# Reading depletion from a spinning wafer: planetary reactor, 150 mm SiC wafers

A wafer that orbits the reactor axis and spins about its own centre averages out most of the radial depletion of the gas. What remains in the thickness profile still carries the depletion parameter. This page infers that parameter from two thickness readings, checks it with a third, propagates the reading errors, and finds the change that flattens the profile.

## Model and conventions

- $\rho$ is the distance from the reactor axis, $d$ the orbit radius of the wafer centre, and $s$ the distance of a point from the wafer centre.
- The local growth rate is steady and depends on $\rho$ alone: $R(\rho)=R_0\,e^{-\alpha\rho^2}$, with $\alpha>0$. $R_0$ is the amplitude of this law, its value at $\rho=0$.
- The wafer spins at a constant rate relative to the line from the reactor axis to its centre, and the run covers a whole number of these turns.
- Dimensionless variables are $a=\alpha d^2$ (depletion) and $q=s/d$ (position), with $0<q<1$ away from the wafer centre.

The unknowns are $\alpha$ and $R_0$.

## Data

The readings below are made up for this exercise and rounded as gauge data are. The orbit radius is 200 mm and the growth time $t$ is 5400 s.

| Distance $s$ from wafer centre (mm) | Layer thickness $H$ (µm) |
|---|---|
| 0 | 12.00 |
| 35 | 12.15 |
| 70 | 12.46 |

Each thickness has an independent standard uncertainty of 0.02 µm, rounding included. The gauge also has a common scale error with a standard uncertainty of 1 percent. Positions, orbit radius and time are taken as free of error.

The centre and outermost readings fix the two unknowns. The middle reading is kept back as a check.

## Step 1: average over one spin

Let $\varphi$ be the angle between the outward radius through the wafer centre and the line from the wafer centre to the point. The law of cosines gives

$$\rho^2=d^2+s^2+2ds\cos\varphi .$$

The spin covers all $\varphi$ evenly, so the mean rate is

$$\bar R(s)=R_0e^{-\alpha(d^2+s^2)}\,\frac1{2\pi}\int_0^{2\pi}e^{-2\alpha ds\cos\varphi}\,d\varphi
=R_0e^{-\alpha(d^2+s^2)}I_0(2\alpha ds),$$

where $I_0$ is the modified Bessel function of order zero. The thickness is $H(s)=t\bar R(s)$.

Dividing by the centre value removes $R_0$, $t$ and the common gauge scale:

$$Y(a,q)\equiv\ln\frac{H(s)}{H(0)}=-aq^2+\ln I_0(2aq).$$

## Step 2: what the profile can tell

With $\ln I_0(x)=x^2/4-x^4/64+O(x^6)$,

$$Y=a(a-1)q^2-\frac{a^4q^4}{4}+O(q^6).$$

For small $q$, a profile that rises from the centre means $a>1$, and one that falls quadratically means $a<1$. The quadratic coefficient has the same value at $a$ and at $1-a$, so a falling profile can belong to two depletions.

The full function settles how many solutions there are:

1. $Y$ is the logarithm of the spin average of $e^{-a(q^2+2q\cos\varphi)}$. Its second derivative in $a$ is the variance of $q^2+2q\cos\varphi$ under a positive weight. Hence $Y$ is strictly convex in $a$.
2. At $a=0$, $Y=0$ and $\partial Y/\partial a=-q^2<0$.
3. Near $\varphi=\pi$ the exponent is positive and proportional to $a$, because $q<2$. Hence $Y\to\infty$ as $a\to\infty$.

$Y$ therefore falls from zero to one minimum and then rises without bound. A positive $Y$ has one solution $a>0$. A negative $Y$ above the minimum has two.

## Step 3: infer the parameters

The outermost reading lies at $q$ = 0.350 and gives $Y$ = 0.0376. This is positive, so the solution is unique. Solving $Y(a,q)=\ln[H(s)/H(0)]$ numerically gives

- $a$ = 1.298,
- $\alpha=a/d^2$ = 32.4 m⁻².

At the wafer centre $H(0)=tR_0e^{-a}$, so

$$R_0=\frac{H(0)}{t}\,e^{a},$$

which gives $R_0$ = 8.14 nm/s.

**Do not invert the quadratic term by itself.** It would give $a=\tfrac12+\sqrt{\tfrac14+Y/q^2}$ = 1.246. This is too low by more than three standard uncertainties of $a$, as derived next.

The full $Y$ dips below zero, then rises and crosses the measured value once, at the inferred $a$, while the quadratic term alone reaches that value at a smaller $a$. Both are plotted against the depletion $a$ at the fixed position $q$ = 0.350 of the outermost reading. Below zero, a level above the minimum of the full curve meets it twice, which is the ambiguity of a falling profile.

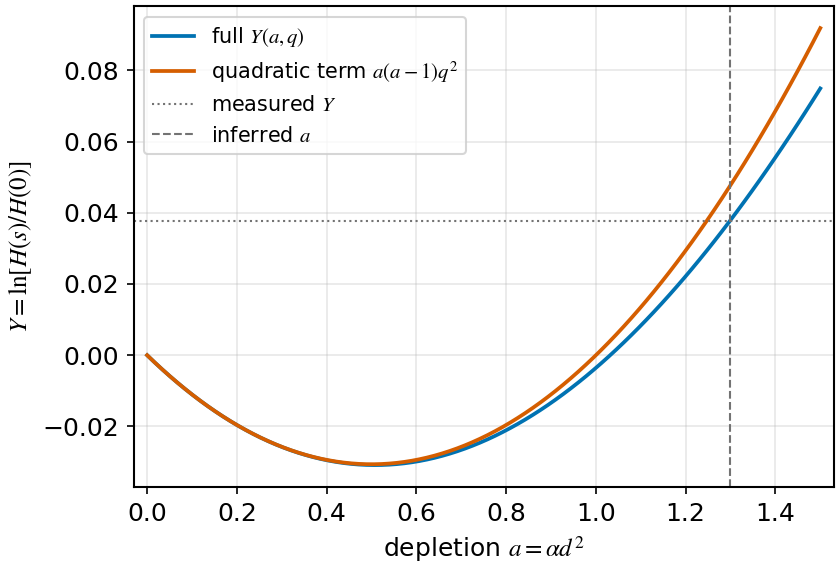

## Step 4: carry the errors through

Let $\varepsilon_0$ and $\varepsilon_s$ be the independent relative errors of the centre and outermost readings, and $\kappa$ the common relative scale error. All are treated to first order. The scale error cancels in the ratio, leaving $\delta Y=\varepsilon_s-\varepsilon_0$. Since $I_0'=I_1$, the sensitivity is

$$Y_a\equiv\frac{\partial Y}{\partial a}=-q^2+2q\,\frac{I_1(2aq)}{I_0(2aq)},$$

and therefore

$$\delta a=\frac{\varepsilon_s-\varepsilon_0}{Y_a},\qquad
\sigma_a=\frac{\sqrt{\sigma_0^2+\sigma_s^2}}{Y_a}.$$

Here $\sigma_0$ and $\sigma_s$ are the gauge uncertainty divided by the respective thickness. At the solution $Y_a$ = 0.167, so a relative thickness error reaches $a$ multiplied by 6.0.

For the amplitude, the logarithm of $R_0=H(0)e^a/t$ gives

$$\frac{\delta R_0}{R_0}=\kappa+\varepsilon_0+\delta a
=\kappa+\left(1-\frac1{Y_a}\right)\varepsilon_0+\frac{\varepsilon_s}{Y_a}.$$

The centre reading enters twice, directly and through $a$. These two contributions have opposite signs, so $H(0)$ and $a$ must not be treated as independent. Adding the three independent terms in quadrature,

$$\frac{\sigma_{R_0}}{R_0}=\sqrt{\sigma_\kappa^2+\left(1-\frac1{Y_a}\right)^2\sigma_0^2+\frac{\sigma_s^2}{Y_a^2}} .$$

The results with standard uncertainties are:

- $a$ = 1.298 ± 0.014
- $\alpha$ = 32.4 ± 0.3 m⁻²
- $R_0$ = 8.14 ± 0.13 nm/s

## Step 5: check with the reading kept back

Let $q_m$ belong to the middle reading $H_m$. The inferred $a$ predicts a thickness of 12.14 µm there, against the reading of 12.15 µm. To judge the difference, define

$$\Delta=\ln\frac{H_m}{H(0)}-Y(a,q_m),\qquad r=\frac{Y_a(a,q_m)}{Y_a(a,q)} .$$

The inferred $a$ shares its errors with the centre and outermost readings. Inserting $\delta a$ gives

$$\delta\Delta=\varepsilon_m-(1-r)\varepsilon_0-r\varepsilon_s,\qquad
\sigma_\Delta=\sqrt{\sigma_m^2+(1-r)^2\sigma_0^2+r^2\sigma_s^2}.$$

The data give $\Delta$ = 0.12 percent and $\sigma_\Delta$ = 0.21 percent. The difference is smaller than its standard uncertainty, so this reading gives no reason to reject the model.

## Step 6: move to the optimum depletion

Optimum here means that the $s^2$ term of the profile vanishes. For $a>0$ the series in Step 2 then requires

$$\alpha d^2=1 .$$

With this value the relative thickness error is

$$\frac{H(s)}{H(0)}-1=e^{-q^2}I_0(2q)-1=-\frac14\left(\frac sd\right)^4+O\!\left[\left(\frac sd\right)^6\right].$$

For the orbit radius used here the target is $\alpha$ = 25.0 m⁻². Suppose a process change multiplies $\alpha$ by a chosen factor and keeps the form of the rate law. The required factor is $1/a$ = 0.770.

At $s$ = 70 mm the full expression then predicts a thickness error of -0.355 percent relative to the centre. The leading term alone gives -0.375 percent.

The factor inherits the error of the inferred $a$. If the scaling itself is free of error, the depletion actually reached has a standard uncertainty $\sigma_a/a$ around 1. The resulting uncertainty of $\ln[H(s)/H(0)]$ is

$$\sigma_Y=Y_a(1,q)\,\frac{\sigma_a}{a},$$

or 0.12 percent. This is smaller than the predicted thickness error.

A different criterion moves the target. Equal thickness at the centre and at $s$ = 70 mm requires $Y(a,q)=0$ with $a>0$, which gives $a$ = 1.032. State the criterion whenever you quote an optimum.

## Practice problems

**1. Misplaced gauge.** The outermost reading was in fact taken 1 mm farther from the wafer centre than listed. How does the inferred $a$ change?

*Solution.* The measured $Y$ stays fixed, so $Y_a\,\delta a+(\partial Y/\partial q)\,\delta q=0$. With

$$\frac{\partial Y}{\partial q}=2a\left[\frac{I_1(2aq)}{I_0(2aq)}-q\right],$$

the first-order change is $\delta a=-(\partial Y/\partial q)\,\delta q/Y_a$ = -0.0049.

**2. A falling profile.** Another made-up run gives 12.00 µm at the centre and 11.88 µm at $s$ = 70 mm. Which depletions fit, and which additional measurement separates them?

*Solution.* Now $Y<0$, and the two solutions are $a$ = 0.090 and $a$ = 0.936. Repeat the run with the wafer orbiting but not spinning relative to the line from the reactor axis. Measure the thicknesses $H_{\rm in}$ at $\rho=d-s$ and $H_{\rm out}$ at $\rho=d+s$. The rate law gives

$$\ln\frac{H_{\rm in}}{H_{\rm out}}=\alpha\left[(d+s)^2-(d-s)^2\right]=4aq .$$

The predicted ratios $H_{\rm in}/H_{\rm out}$ are 1.13 and 3.71, respectively. The logarithm is linear in $a$, so this measurement has no second solution.